# Ensemble Kohn–Sham gap and weight derivative: an inverse problem for Li⁺

## Premises

Two nonrelativistic electrons move in a spherical potential $v(r)$; for Li⁺, $v=-Z/r$ with $Z=3$. Formulas are in Hartree atomic units (1 hartree = 27.2114 eV). The Hamiltonian $\hat H=\hat T+\hat W+\hat V$ (kinetic energy, repulsion, external potential) is spin-free, so we may work within the singlet S states. The two lowest, 1s² and 1s2s, are taken as bound and nondegenerate, with energies $E_0<E_1$. For $0\le w\le 1/2$,

$$E^w=(1-w)E_0+wE_1,\qquad \omega=E_1-E_0=\frac{dE^w}{dw}.\tag{1}$$

Derivatives at the ends of the interval are one-sided.

For these weights the Gross–Oliveira–Kohn principle makes $E^w$ the minimum of $(1-w)\langle\Psi_0|\hat H|\Psi_0\rangle+w\langle\Psi_1|\hat H|\Psi_1\rangle$ over orthonormal pairs. Minimising the weighted mean of $\hat T+\hat W$ over pairs with ensemble density $n=(1-w)n_0+wn_1$ defines $F^w[n]$. The same search without $\hat W$ defines $T_s^w[n]$. With the Hartree-exchange-correlation energy $E_{\rm Hxc}^w=F^w-T_s^w$,

$$E^w=\min_n\Big\{T_s^w[n]+E_{\rm Hxc}^w[n]+\int vn\,d^3r\Big\}.\tag{2}$$

Assume that the functionals and the minimiser $n^w$ are differentiable. Assume also that $n^w$ is the density of a noninteracting 1s², 1s2s singlet ensemble of the same weight in a local Kohn–Sham (KS) potential $v_s^w$, these being its two lowest singlet S states.

## Gap plus weight derivative

Stationarity of (2) at fixed electron number reads

$$\frac{\delta T_s^w}{\delta n}+\frac{\delta E_{\rm Hxc}^w}{\delta n}+v=\mu,$$

so $v_s^w=v+\delta E_{\rm Hxc}^w/\delta n$ up to a constant. Differentiate (2) with respect to $w$. The change of density contributes $\mu\int\partial_w n^w\,d^3r=0$, which leaves

$$\omega=\big(\partial_wT_s^w[n]+\partial_wE_{\rm Hxc}^w[n]\big)_{n=n^w},$$

with both derivatives taken at fixed $n$.

To evaluate the first, freeze the KS potential at $v_s^w$. Its levels are $E_{s,0}^w=2\varepsilon_{1s}^w$ and $E_{s,1}^w=\varepsilon_{1s}^w+\varepsilon_{2s}^w$. For a second weight $w'$ the variational principle gives

$$(1-w')E_{s,0}^w+w'E_{s,1}^w=\min_n\Big\{T_s^{w'}[n]+\int v_s^wn\,d^3r\Big\}.$$

Differentiate with respect to $w'$ at $w'=w$, where the minimiser is $n^w$. The density term drops out again, so $\partial_wT_s^w=E_{s,1}^w-E_{s,0}^w$ at $n^w$. Hence

$$\boxed{\omega=G_w+D_w},\qquad G_w=\varepsilon_{2s}^w-\varepsilon_{1s}^w,\qquad D_w=\partial_wE_{\rm Hxc}^w[n]\big|_{n=n^w}.\tag{3}$$

By (1) the sum is independent of $w$, so $dD_w/dw=-dG_w/dw$.

## Model with one density variable

Restrict the external and KS potentials to Coulomb form, $-Z/r$ and $-\zeta/r$. The external energy is then $-Zu$, with

$$u=\int\frac{n}{r}\,d^3r .$$

Carry out the constrained searches at fixed $u$. The derivation of (3) goes through with $u$ in place of $n$ and $\mu=0$. The KS system now reproduces the moment $u$ rather than the function $n(r)$, so the values of $G_w$ and $D_w$ below are those of this model.

Assume that on an interval around $Z=3$ the levels are

$$E_K(Z)=-a_KZ^2+b_KZ+c_K,\qquad K=0,1.$$

Here $a_0=1$ and $a_1=5/8$ are the hydrogenic coefficients; $b_K$ and $c_K$ describe the repulsion and are unknown. Write $\Delta b=b_1-b_0$ and $\Delta c=c_1-c_0$. The ensemble averages are

$$\bar a=1-\tfrac38w,\qquad \bar b=b_0+w\,\Delta b,\qquad \bar c=c_0+w\,\Delta c.$$

Subscripts on $a,b,c$ label the level; those on $G,D,u,\zeta$ give the weight.

By (2), $E^w(Z)\le F^w(u)-Zu$, with equality at the Hellmann–Feynman value $u_w=-\partial E^w/\partial Z=2\bar aZ-\bar b$. Therefore

$$F^w(u)=\max_Z\,[E^w(Z)+Zu]=\frac{(u+\bar b)^2}{4\bar a}+\bar c .$$

Setting $\bar b=\bar c=0$ gives the noninteracting functional, so

$$T_s^w=\frac{u^2}{4\bar a},\qquad E_{\rm Hxc}^w=\frac{\bar b\,(2u+\bar b)}{4\bar a}+\bar c .\tag{4}$$

The KS charge is $Z-\partial_uE_{\rm Hxc}^w$, and the orbital energies are $-\zeta^2/2$ and $-\zeta^2/8$:

$$\zeta_w=Z-\frac{\bar b}{2\bar a}=\frac{u_w}{2\bar a},\qquad G_w=\tfrac38\zeta_w^2.\tag{5}$$

Differentiate $E_{\rm Hxc}^w$ at fixed $u$, then insert $u_w+\bar b=2\bar aZ$ and $u_w=2\bar a\zeta_w$:

$$D_w=Z\,\Delta b+\tfrac38\,(Z^2-\zeta_w^2)+\Delta c.\tag{6}$$

The sum of (5) and (6) is

$$\omega=\tfrac38Z^2+Z\,\Delta b+\Delta c,\tag{7}$$

which equals $E_1(Z)-E_0(Z)$, as (3) requires. The separate terms vary as

$$\frac{dG_w}{dw}=-\frac{dD_w}{dw}=\frac{3\zeta_w\,(5b_0-8b_1)}{64\,\bar a^2}.\tag{8}$$

## Data and problem

The following values are made for this exercise. The gaps stand for a calculation with a Coulomb-form KS potential, and $\omega$ for a spectroscopic measurement. The errors are independent.

| Quantity | Value (eV) | Standard error (eV) |
|---|---|---|
| $G_0$ | 73.71 | 0.02 |
| $G_{1/4}$ | 74.90 | 0.02 |
| $G_{1/2}$ | 76.40 | 0.02 |
| $\omega$ | 60.92 | 0.01 |

Infer $b_0$, $b_1$, $\Delta c$ and the weight derivative, with their errors. Use $G_0$, $G_{1/2}$ and $\omega$, and keep $G_{1/4}$ as a check.

## Inversion

Bound KS orbitals require $\zeta_w>0$, so each gap gives $\zeta_w=\sqrt{8G_w/3}$. Equation (5) then gives $\bar b=2\bar a(Z-\zeta_w)$, with $\bar a=1$ at $w=0$ and $\bar a=13/16$ at $w=1/2$. Thus

$$b_0=2(Z-\zeta_0),\qquad b_1=\tfrac{13}{4}(Z-\zeta_{1/2})-b_0.\tag{9}$$

The term $\bar c$ in (4) is independent of $u$ and leaves the KS potential unchanged. Gaps at any number of weights therefore leave $\Delta c$, and with it $\omega$, undetermined. The measured $\omega$ supplies it through (7):

$$\Delta c=\omega-\tfrac38Z^2-Z\,\Delta b.\tag{10}$$

A common shift of $c_0$ and $c_1$ changes none of the data, so $c_0$ itself remains free.

Since $u_w=2\bar a\zeta_w$ is linear in $w$, its value at $w=1/4$ is the mean of the end values. This predicts

$$\zeta_{1/4}=\frac{16\,\zeta_0+13\,\zeta_{1/2}}{29}.\tag{11}$$

Equations (5) and (6) now give:

| $w$ | $\zeta_w$ | $G_w$ (eV) | $D_w$ (eV) | Sum (eV) |
|---|---|---|---|---|
| 0 | 2.6876 | 73.71 | -12.79 | 60.92 |
| 1/4 (predicted) | 2.7094 | 74.91 | -13.99 | 60.92 |
| 1/2 | 2.7362 | 76.40 | -15.48 | 60.92 |

The inferred parameters satisfy $5b_0>8b_1$, so by (8) the gap rises with $w$. It gains 2.69 eV over the interval, and $D_w$ loses the same amount.

Equations (5) and (6), with $Z=3$ and the inferred $b_0$, $b_1$ and $\Delta c$, give the gap $G_w$ and the sum $G_w+D_w$ at every weight, plotted here with the three gap data, of which the middle one was not used in the inversion. The gap rises with $w$ while the sum stays at $\omega=60.92$ eV. The distance between the curves is $-D_w$, which grows from 12.79 eV at $w=0$ to 15.48 eV at $w=1/2$.

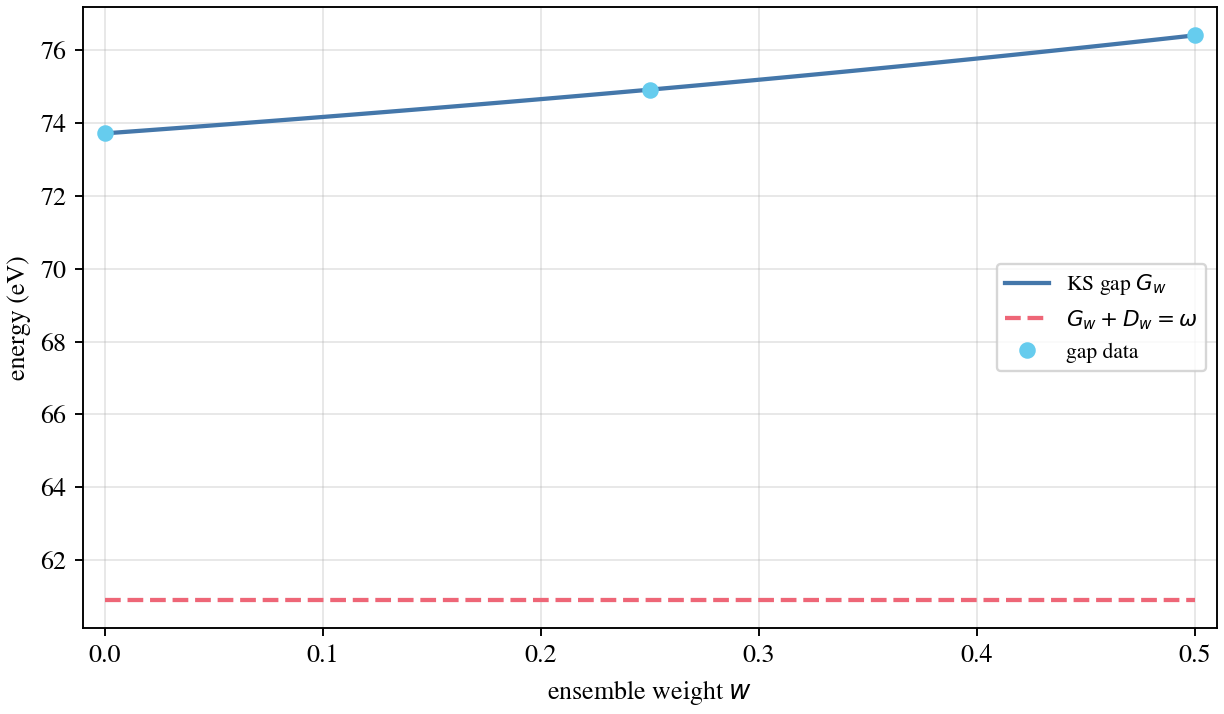

Holding $u$ fixed in $D_w$ matters. Differentiating $E_{\rm Hxc}^w(u_w)$ along the solution would add $(Z-\zeta_w)\,du_w/dw=-(Z-\zeta_w)(\tfrac34Z+\Delta b)$, which is -15.8 eV at $w=0$.

## Propagation of errors

Work to first order in the data errors $\sigma_G$ and $\sigma_\omega$. From (5), $d\zeta_w=4\,dG_w/(3\zeta_w)$. Then (9) and (10) give

$$db_0=-\frac{8\,dG_0}{3\zeta_0},\qquad db_1=\frac{8\,dG_0}{3\zeta_0}-\frac{13\,dG_{1/2}}{3\zeta_{1/2}},$$

$$d\Delta b=\frac{16\,dG_0}{3\zeta_0}-\frac{13\,dG_{1/2}}{3\zeta_{1/2}},\qquad d\Delta c=d\omega-Z\,d\Delta b .$$

Independent errors add in quadrature:

$$\sigma_{b_0}=\frac{8\sigma_G}{3\zeta_0},\qquad \sigma_{b_1}=\frac{\sigma_G}{3}\sqrt{\frac{64}{\zeta_0^2}+\frac{169}{\zeta_{1/2}^2}},$$

$$\sigma_{\Delta b}=\frac{\sigma_G}{3}\sqrt{\frac{256}{\zeta_0^2}+\frac{169}{\zeta_{1/2}^2}},\qquad \sigma_{\Delta c}=\sqrt{\sigma_\omega^2+Z^2\sigma_{\Delta b}^2}.$$

| Parameter | Value (hartree) | Standard error (hartree) |
|---|---|---|
| $b_0$ | 0.6247 | 0.0007 |
| $b_1$ | 0.2325 | 0.0014 |
| $\Delta b$ | -0.3922 | 0.0019 |
| $\Delta c$ | 0.0404 | 0.0056 |

The gap errors dominate $\sigma_{\Delta c}$, since $Z\sigma_{\Delta b}>10\,\sigma_\omega$. The errors of $\Delta b$ and $\Delta c$ have covariance $-Z\sigma_{\Delta b}^2$, hence a correlation coefficient $-Z\sigma_{\Delta b}/\sigma_{\Delta c}$ of -0.998.

In (6) the terms in $d\Delta b$ cancel, leaving $dD_w=d\omega-dG_w$. At $w=0$ and $w=1/2$ the error of $D_w$ is therefore $\sqrt{\sigma_\omega^2+\sigma_G^2}$, or 0.022 eV. This is smaller than the error of its single term $\Delta c$, which is 0.15 eV.

## Checks

**Unused gap.** By (5) and (11), the predicted $G_{1/4}$ changes by

$$dG_{1/4}=\frac{\zeta_{1/4}}{29}\Big(\frac{16\,dG_0}{\zeta_0}+\frac{13\,dG_{1/2}}{\zeta_{1/2}}\Big).$$

Its standard error is $3\zeta_{1/4}\sigma_{\Delta b}/29$, or 0.014 eV. Datum minus prediction is -0.010 eV. Adding $\sigma_G$ in quadrature gives this residual an error of 0.025 eV, so it is consistent with zero.

**Large $Z$.** If the quadratic form is extended to $Z\to\infty$, $b_K$ is the first-order repulsion energy in hydrogenic states of unit charge. Their radial functions are $P_1=2re^{-r}$ and $P_2=r(1-r/2)e^{-r/2}/\sqrt2$. Define

$$I[f,g]=\int_0^\infty\!\!\int_0^\infty\frac{f(r)\,g(r')}{\max(r,r')}\,dr\,dr'.$$

Then $b_0=I[P_1^2,P_1^2]=5/8$. For the singlet 1s2s state, $b_1=I[P_1^2,P_2^2]+I[P_1P_2,P_1P_2]$, which is 0.2318 hartree. Both inferred coefficients lie within one standard error of these values.